\section*{The sample cost of plain Monte Carlo for SRAM cell failure}

A plain Monte Carlo estimate of the failure probability of a memory cell is made by drawing cells at random, simulating each one and counting the failures. We derive how many simulations this takes for a prescribed relative error, and what may be concluded when none of the simulated cells fails. At each paragraph marked \emph{Predict}, stop and write down an answer before reading on.

\subsection*{Premises and conventions}

\textbf{Premise 1: the cell.} A cell is described by a random vector $X$ of parameters, for example the threshold-voltage shifts of its six transistors. The distribution of $X$ is fixed, and so are the supply voltage, the temperature and the write pulse.

\textbf{Premise 2: failure.} A deterministic circuit simulation assigns to each $X$ a write margin $M(X)$. The margin is defined so that $M>0$ when the cell takes the new data within the pulse and $M\le 0$ when it does not. The failure probability is
\begin{equation}
p=\Pr\bigl(M(X)\le 0\bigr),\qquad 0<p<1.
\label{eq:p}
\end{equation}
This $p$ is a fixed number belonging to the model, that is, to the chosen distribution and simulator. Every error discussed below is the sampling error of an estimate of this number.

\textbf{Premise 3: plain sampling.} The vectors $X_1,\dots,X_n$ are drawn independently from the distribution of $X$ itself, and each is simulated once. The number $n$ is fixed before any outcome is seen. We call the $n$ simulations a \emph{campaign} and take $n$ as its cost.

\textbf{Premise 4: the record.} Of each simulation we keep the verdict, pass or fail, and discard the value of the margin.

We write $\mathrm{E}$ for the expectation and $\mathrm{Var}$ for the variance, both taken over repetitions of the whole campaign. The natural logarithm is $\ln$, and $\lceil x\rceil$ is the smallest integer not below $x$.

\subsection*{Step 1. One simulation}

Encode the verdict of simulation $i$ in an indicator: $Y_i=1$ if $M(X_i)\le 0$, and $Y_i=0$ otherwise. By Eq.~\eqref{eq:p}, $Y_i$ equals 1 with probability $p$ and 0 with probability $1-p$.

\paragraph{Predict.} What are the mean and the variance of $Y_i$? Begin by comparing $Y_i^2$ with $Y_i$.

\paragraph{Answer.} Weighting the two values by their probabilities gives
\begin{equation}
\mathrm{E}[Y_i]=1\cdot p+0\cdot(1-p)=p.
\label{eq:mean1}
\end{equation}
Both 0 and 1 are their own squares, so $Y_i^2=Y_i$ and $\mathrm{E}[Y_i^2]=p$. Hence
\begin{equation}
\mathrm{Var}(Y_i)=\mathrm{E}[Y_i^2]-\bigl(\mathrm{E}[Y_i]\bigr)^2=p(1-p).
\label{eq:var1}
\end{equation}
The number of parameters in $X$ and the shape of the function $M$ enter these two results through the single number $p$.

\subsection*{Step 2. A campaign of $n$ simulations}

Define the failure count $K$ and the estimate $\hat p$ by
\begin{equation}
K=\sum_{i=1}^{n}Y_i,\qquad \hat p=\frac{K}{n}.
\label{eq:est}
\end{equation}

\paragraph{Predict.} Find the mean and the variance of $\hat p$. Which of the two calculations uses the independence of the draws?

\paragraph{Answer.} The expectation of a sum is the sum of the expectations, whether or not the terms are independent. Equation~\eqref{eq:mean1} therefore gives
\begin{equation}
\mathrm{E}[K]=np,\qquad \mathrm{E}[\hat p]=p.
\label{eq:mean}
\end{equation}
An estimate whose mean equals $p$ for every $p$ is called unbiased, so $\hat p$ is unbiased.

For the variance, write $K-np=\sum_i(Y_i-p)$, square it and separate the terms with equal indexes from the rest:
\begin{equation}
\mathrm{Var}(K)=\sum_{i}\mathrm{E}\bigl[(Y_i-p)^2\bigr]+\sum_{i\ne j}\mathrm{E}\bigl[(Y_i-p)(Y_j-p)\bigr].
\label{eq:split}
\end{equation}
Independence enters here. For $i\ne j$ the indicators are functions of independent vectors, so the expectation of the product is the product of the expectations, and each factor $\mathrm{E}[Y_i-p]$ is zero. The first sum has $n$ terms, each given by Eq.~\eqref{eq:var1}. Dividing a random variable by $n$ divides its variance by $n^2$, so
\begin{equation}
\mathrm{Var}(K)=np(1-p),\qquad \mathrm{Var}(\hat p)=\frac{p(1-p)}{n}.
\label{eq:var}
\end{equation}

Independence also fixes the whole distribution of $K$. A particular record with $k$ failures and $n-k$ passes has probability $p^k(1-p)^{n-k}$, and there are $\binom{n}{k}$ such records. Thus $K$ is binomial:
\begin{equation}
\Pr(K=k)=\binom{n}{k}p^k(1-p)^{n-k},\qquad k=0,1,\dots,n.
\label{eq:binom}
\end{equation}

\subsection*{Step 3. The relative error and its cost}

The standard error of $\hat p$ is its standard deviation, the square root of the variance in Eq.~\eqref{eq:var}. The \emph{relative standard error} $\varepsilon_n$ is the standard error divided by $p$.

\paragraph{Predict.} Hold $n$ fixed and let $p$ tend to zero. The standard error tends to zero too. Does the relative standard error fall or rise?

\paragraph{Answer.} It rises without bound, because the standard error shrinks as $\sqrt p$ while the quantity to be estimated shrinks as $p$:
\begin{equation}
\varepsilon_n=\frac{1}{p}\sqrt{\frac{p(1-p)}{n}}=\sqrt{\frac{1-p}{np}}.
\label{eq:rel}
\end{equation}

Now prescribe a target $\varepsilon>0$ and require $\varepsilon_n\le\varepsilon$. Both sides are positive, so squaring preserves the inequality and gives $(1-p)/(np)\le\varepsilon^2$. Multiplying by $n/\varepsilon^2$ isolates the cost:
\begin{equation}
n\ge n_*,\qquad n_*=\frac{1-p}{p\,\varepsilon^2}.
\label{eq:cost}
\end{equation}
Each of these operations is reversible, so the condition is necessary and sufficient. The smallest campaign that meets the target has $N=\lceil n_*\rceil$ simulations. Since $n_*$ is proportional to $1/\varepsilon^2$, halving the target error multiplies it by four.

\paragraph{Predict.} How many failures should you expect to see in a campaign of this size? Does that number grow without bound as the failures become rarer?

\paragraph{Answer.} It stays bounded. By Eq.~\eqref{eq:mean} the expected count is $Np$. Rounding $n_*$ up adds less than one simulation, so $Np$ exceeds $n_*p$ by less than $p$, and
\begin{equation}
n_*p=\frac{1-p}{\varepsilon^2}\longrightarrow\frac{1}{\varepsilon^2}\qquad(p\to 0).
\label{eq:count}
\end{equation}
For rare failures the cost is thus the product of two factors: the precision calls for $1/\varepsilon^2$ expected failures, and each expected failure takes $1/p$ simulations.

Equation~\eqref{eq:cost} contains the unknown $p$, so a campaign has to be planned with a trial value $p_t$. The factor $(1-p)/p=1/p-1$ decreases as $p$ increases. A campaign sized for $p_t$ therefore meets the target for every $p\ge p_t$, while for $p<p_t$ its relative standard error is larger than planned.

\subsection*{Step 4. Can the same record be used better?}

The estimate $\hat p$ uses the number of failures and ignores their order. Let $T$ be any function of the record $y=(y_1,\dots,y_n)$ of verdicts that is unbiased for every $p$ between 0 and 1.

\paragraph{Predict.} Can such a $T$ have a smaller variance than $\hat p$, and so lower the cost? Try differentiating the condition $\mathrm{E}[T]=p$ with respect to $p$.

\paragraph{Answer.} It cannot. A record with $k$ failures has probability $w(y)=p^k(1-p)^{n-k}$, whose derivative is
\begin{equation}
\frac{dw}{dp}=w\left(\frac{k}{p}-\frac{n-k}{1-p}\right)=w\,\frac{k-np}{p(1-p)}.
\label{eq:score}
\end{equation}
The condition of no bias reads $\sum_y T(y)\,w(y)=p$. The sum is finite and $T$ does not depend on $p$, so we may differentiate term by term. With Eq.~\eqref{eq:score} this gives $\mathrm{E}[T\,(K-np)]=p(1-p)$. Because $K-np$ has mean zero, subtracting the constant $p$ from $T$ leaves that expectation unchanged:
\begin{equation}
\mathrm{E}\bigl[(T-p)(K-np)\bigr]=p(1-p).
\label{eq:cov}
\end{equation}
The Cauchy--Schwarz inequality, which holds for random variables of finite variance, bounds the square of the left side by $\mathrm{Var}(T)\,\mathrm{Var}(K)$. Inserting $\mathrm{Var}(K)$ from Eq.~\eqref{eq:var}, we find
\begin{equation}
\mathrm{Var}(T)\ge\frac{p^2(1-p)^2}{np(1-p)}=\frac{p(1-p)}{n}.
\label{eq:cr}
\end{equation}
This is the Cram\'er--Rao bound for the record, and $\hat p$ attains it. Under Premises 1 to 4, no unbiased estimate reaches the target with fewer than $N$ simulations.

\subsection*{Step 5. The cost at a given sigma level}

Let $\varphi$ be the standard normal density and $Q$ its upper tail:
\begin{equation}
\varphi(t)=\frac{\exp(-t^2/2)}{\sqrt{2\pi}},\qquad
Q(z)=\int_z^\infty\varphi(t)\,dt=\frac12\,\mathrm{erfc}\!\left(\frac{z}{\sqrt2}\right).
\label{eq:Q}
\end{equation}
We use the one-sided convention: a failure is said to lie at $z$ sigma when $p=Q(z)$. The function $Q$ falls continuously and strictly from 1 to 0, so each $p$ has one such $z$, whatever the distribution of the margin.

If the margin is Gaussian with mean $\mu$ and standard deviation $\sigma$, then $(\mu-M)/\sigma$ is standard normal, and $M\le 0$ is the event that this variable is at least $\mu/\sigma$. In that case $z=\mu/\sigma$, the distance of the mean margin from zero in standard deviations.

\paragraph{Predict.} At fixed $\varepsilon$, does $n_*$ grow with $z$ as a power of $z$, as an exponential of $z$, or faster than either?

\paragraph{Answer.} Faster than either. To show it, take $z>0$ and enclose $Q(z)$ between two bounds. From $\varphi'(t)=-t\varphi(t)$, and because $t/z>1$ for $t>z$,
\begin{equation}
Q(z)<\int_z^\infty\frac{t}{z}\,\varphi(t)\,dt=\frac{\varphi(z)}{z}.
\label{eq:Qup}
\end{equation}
For the other bound, note that the derivative of $-\varphi(t)/t$ is $(1+1/t^2)\varphi(t)$. Integrating this from $z$ to infinity and using $1/t^2<1/z^2$ gives
\begin{equation}
\frac{\varphi(z)}{z}=\int_z^\infty\left(1+\frac{1}{t^2}\right)\varphi(t)\,dt<\left(1+\frac{1}{z^2}\right)Q(z).
\label{eq:Qlow}
\end{equation}
Taking reciprocals, we see that $1/p$ lies between $z/\varphi(z)$ and $(z+1/z)/\varphi(z)$. Since $n_*\varepsilon^2=1/p-1$,
\begin{equation}
\sqrt{2\pi}\,z\exp\!\left(\frac{z^2}{2}\right)-1<n_*\varepsilon^2<\sqrt{2\pi}\left(z+\frac1z\right)\exp\!\left(\frac{z^2}{2}\right)-1.
\label{eq:bracket}
\end{equation}
The ratio of the two ends tends to 1 as $z\to\infty$. The cost is therefore asymptotic to $\sqrt{2\pi}\,z\exp(z^2/2)/\varepsilon^2$, with the square of the sigma level in the exponent.

\subsection*{Step 6. What the target error promises}

\paragraph{Predict.} A campaign has $\varepsilon_n\le\varepsilon$. Must its estimate lie within $\varepsilon p$ of the true value? If not, how would you calculate the chance that it does?

\paragraph{Answer.} It need not. The standard error is a root mean square over repeated campaigns, whereas Eq.~\eqref{eq:binom} gives a positive probability to every count from 0 to $n$. Multiplying the condition $|\hat p-p|\le\varepsilon p$ by $n$ turns it into a window for the count, $(1-\varepsilon)np\le K\le(1+\varepsilon)np$. Its probability is the sum over the integers in that window:
\begin{equation}
C=\sum_{(1-\varepsilon)np\,\le\,k\,\le\,(1+\varepsilon)np}\binom{n}{k}p^k(1-p)^{n-k}.
\label{eq:cover}
\end{equation}
The target error sets the width of the window, and Eq.~\eqref{eq:cover} gives the chance of landing in it.

\subsection*{Step 7. A campaign without failures}

Call a campaign \emph{clean} if $K=0$. A clean campaign gives $\hat p=0$. Putting this estimate in place of $p$ in Eq.~\eqref{eq:var} gives an estimated variance of zero as well.

\paragraph{Predict.} Do those two zeros show that the cell cannot fail? Work out how likely a clean campaign is when $p$ is positive and $\varepsilon_n$ is 1 or more.

\paragraph{Answer.} They do not. Setting $k=0$ in Eq.~\eqref{eq:binom} gives
\begin{equation}
P_0=\Pr(K=0)=(1-p)^n=\exp\bigl[n\ln(1-p)\bigr].
\label{eq:P0}
\end{equation}
To bound the logarithm, write $-\ln(1-p)$ as the integral of $1/(1-u)$ from $u=0$ to $u=p$. Inside that interval the integrand lies between 1 and $1/(1-p)$, so
\begin{equation}
p<-\ln(1-p)<\frac{p}{1-p}.
\label{eq:log}
\end{equation}
Multiply by $-n$, which reverses the inequalities, and exponentiate. By Eq.~\eqref{eq:rel}, $np/(1-p)=1/\varepsilon_n^2$, and therefore
\begin{equation}
\exp\!\left(-\frac{1}{\varepsilon_n^2}\right)<P_0<\exp(-np).
\label{eq:P0bounds}
\end{equation}
A campaign with $\varepsilon_n\ge 1$ is thus clean with probability greater than $\exp(-1)$, although $p$ is positive. The estimated variance vanishes because $p$ was replaced by zero; the true variance in Eq.~\eqref{eq:var} is positive.

\subsection*{Step 8. The bound that a clean campaign supports}

Choose a risk $\alpha$ between 0 and 1. We say that a rule for making statements about $p$ has \emph{confidence} $1-\alpha$ if, for every value of $p$, the probability that it produces a false statement is at most $\alpha$. The probability refers to the random campaign, since $p$ is fixed by Premise 2.

Consider this rule, with a number $b$ between 0 and 1 chosen in advance: if the campaign is clean, state that $p<b$; otherwise make no statement.

\paragraph{Predict.} For which true value of $p$ is the rule most likely to produce a false statement? What is the smallest $b$ that gives confidence $1-\alpha$?

\paragraph{Answer.} If $p<b$, the statement is true whenever it is made. If $p\ge b$, it is false whenever it is made, and this happens with probability $(1-p)^n$. That probability decreases with $p$, so the worst case is $p=b$. The rule has confidence $1-\alpha$ if and only if $(1-b)^n\le\alpha$. The smallest admissible $b$ makes this an equality, and we call it the upper confidence bound $p_U$:
\begin{equation}
p_U=1-\alpha^{1/n}=1-\exp\!\left(-\frac{a}{n}\right),\qquad a=\ln\frac1\alpha.
\label{eq:pU}
\end{equation}
Since $Q$ is decreasing, the statement $p<p_U$ is the same as $z>z_U$, where $Q(z_U)=p_U$.

\paragraph{Predict.} For large $n$, what simple expression does $p_U$ approach? Does using that expression in place of $p_U$ preserve the confidence?

\paragraph{Answer.} For $u>0$ we have $1-u<\exp(-u)<1$. Integrating from 0 to a positive $x$ gives $x-x^2/2<1-\exp(-x)<x$. With $x=a/n$ this becomes
\begin{equation}
\frac{a}{n}\left(1-\frac{a}{2n}\right)<p_U<\frac{a}{n}.
\label{eq:pUbounds}
\end{equation}
So $a/n$ lies above $p_U$, and the gap is less than the fraction $a/(2n)$ of $a/n$. Raising a bound cannot turn a true statement into a false one, so the confidence is preserved.

For a confidence of $95$ percent the risk is $5$ percent, and $a=2.996$, which is just below 3. A clean campaign of any size then supports, at that confidence,
\begin{equation}
p<p_U<\frac{3}{n}.
\label{eq:three}
\end{equation}

\paragraph{Predict.} Can a clean campaign also support a positive lower bound on $p$?

\paragraph{Answer.} No. Suppose a rule states $p\ge b$, with some $b>0$, whenever $K=0$. For every true $p$ below $b$ this statement is false, and it is made with probability $(1-p)^n$. That probability tends to 1 as $p\to 0$, so it exceeds $\alpha$ for sufficiently small $p$. A clean campaign therefore bounds $p$ from above and leaves every smaller positive value open.

\subsection*{Step 9. The cost of a bound and the cost of an estimate}

Suppose the aim is to state, after a clean campaign, that $p$ lies below a target value $p_t$. This requires $p_U\le p_t$, which by Step 8 is the condition $(1-p_t)^n\le\alpha$. Taking logarithms and dividing by the negative number $\ln(1-p_t)$ gives
\begin{equation}
n\ge n_0,\qquad n_0=\frac{a}{-\ln(1-p_t)}.
\label{eq:n0}
\end{equation}
Equation~\eqref{eq:log}, applied to $p_t$, places $n_0$ between $a(1-p_t)/p_t$ and $a/p_t$. Dividing by $n_*$, evaluated at $p=p_t$, we obtain
\begin{equation}
a\,\varepsilon^2<\frac{n_0}{n_*}<\frac{a\,\varepsilon^2}{1-p_t}.
\label{eq:ratio}
\end{equation}
As $p_t\to 0$ both costs grow as $1/p_t$, and their ratio tends to $a\varepsilon^2$.

\paragraph{Predict.} You run at least $n_0$ simulations on a cell whose true failure probability equals $p_t$. How likely is the clean campaign that you need? How much better must the cell be to give an even chance?

\paragraph{Answer.} At $p=p_t$ the chance is at most $\alpha$, by the very condition that defined $n_0$. An even chance means $(1-p)^n\ge 1/2$, or $-n\ln(1-p)\le\ln 2$. By Eq.~\eqref{eq:log} this implies $np<\ln 2$. Combining it with $n\ge n_0>a(1-p_t)/p_t$ gives the necessary condition
\begin{equation}
\frac{p}{p_t}<\frac{\ln 2}{a\,(1-p_t)}.
\label{eq:even}
\end{equation}
Thus $n_0$ is the size at which a clean campaign suffices for the statement, and the chance of obtaining one depends on how far the true $p$ lies below the target.

Under Premises 1 to 4 we now have both results. An estimate with relative standard error $\varepsilon$ takes $(1-p)/(p\varepsilon^2)$ simulations, rounded up. A clean campaign of $n$ simulations supports the upper bound of Eq.~\eqref{eq:pU}, which lies below $3/n$ at $95$ percent confidence, and no positive lower bound.

\subsection*{Numerical illustration: a write failure at $5$ sigma}

Take a model cell whose write failure lies at $z=5$ in the one-sided convention, and ask for a relative standard error of $20$ percent. Equation~\eqref{eq:Q} gives
\begin{equation}
p=Q(5)=2.87 \times 10^{-7}.
\end{equation}

\paragraph{Predict.} Use Eq.~\eqref{eq:count} to find how many failures are needed, and from that the number of simulations. Then decide what a shorter campaign of $10^{6}$ simulations is most likely to report.

\paragraph{Answer.} The precision calls for $1/\varepsilon^2=25$ expected failures in the limit of rare failure, and each takes $1/p=3.49 \times 10^{6}$ simulations. Equation~\eqref{eq:cost} gives
\begin{equation}
n_*=\frac{1-p}{p\,\varepsilon^2}=8.72 \times 10^{7}.
\end{equation}
As a check that needs no error function, Eq.~\eqref{eq:bracket} places $n_*$ between $8.41 \times 10^{7}$ and $8.74 \times 10^{7}$.

With $N=\lceil n_*\rceil$ simulations the expected count is $Np=24.999993$. The window of Step 6 runs from $19.99999$ to $29.99999$, so it contains the counts from $20$ to $29$. Summing Eq.~\eqref{eq:cover} over them, we find that the estimate falls within $20$ percent of $p$ with probability $C=0.684$.

The shorter campaign of $10^{6}$ simulations has an expected count of $0.287$ and, by Eq.~\eqref{eq:rel}, a relative standard error of $187$ percent. By Eq.~\eqref{eq:P0} it is clean with probability $0.751$, so its most likely report is that nothing failed. From that report Eq.~\eqref{eq:pU} gives $p_U=2.996 \times 10^{-6}$ at $95$ percent confidence, to be compared with $3/n=3.000 \times 10^{-6}$. This bound is $10.5$ times the true failure probability. It supports the statement $z>4.53$, which falls short of $5$ sigma.

To support $5$ sigma at the same confidence, a clean campaign would need $n_0=1.05 \times 10^{7}$ simulations by Eq.~\eqref{eq:n0}. This is the fraction $0.120$ of $n_*$, in agreement with Eq.~\eqref{eq:ratio}. For our cell, however, such a campaign is clean with probability at most $5$ percent, and by Eq.~\eqref{eq:even} an even chance would require a failure probability below $0.231$ times the target. To estimate this cell's failure probability with a relative standard error of $20$ percent, plain Monte Carlo needs $8.72 \times 10^{7}$ independent simulations.

The cost $n_*$ of an estimate with a relative standard error of 20 percent is compared in the figure with the cost $n_0$ of a bound at 95 percent confidence, both as functions of the sigma level, with $p=p_t=Q(z)$. Both curves bend upward on the logarithmic axis, so both costs grow faster than an exponential of $z$, while their ratio $n_0/n_*$ settles at $a\varepsilon^2=0.120$. The horizontal line of the shorter campaign meets $n_0$ at $z_U=4.53$ and lies below both curves at the 5 sigma of our cell.

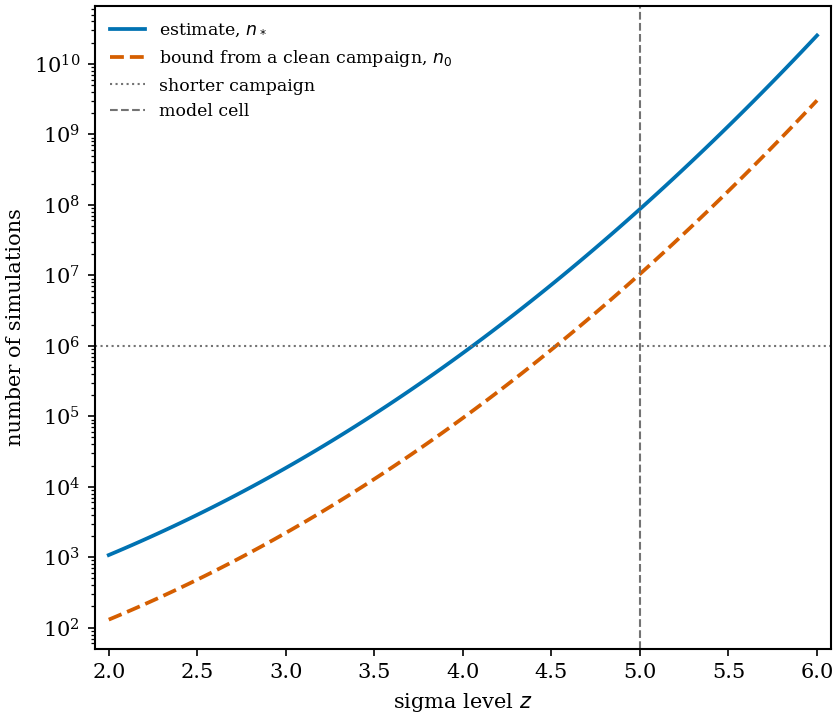

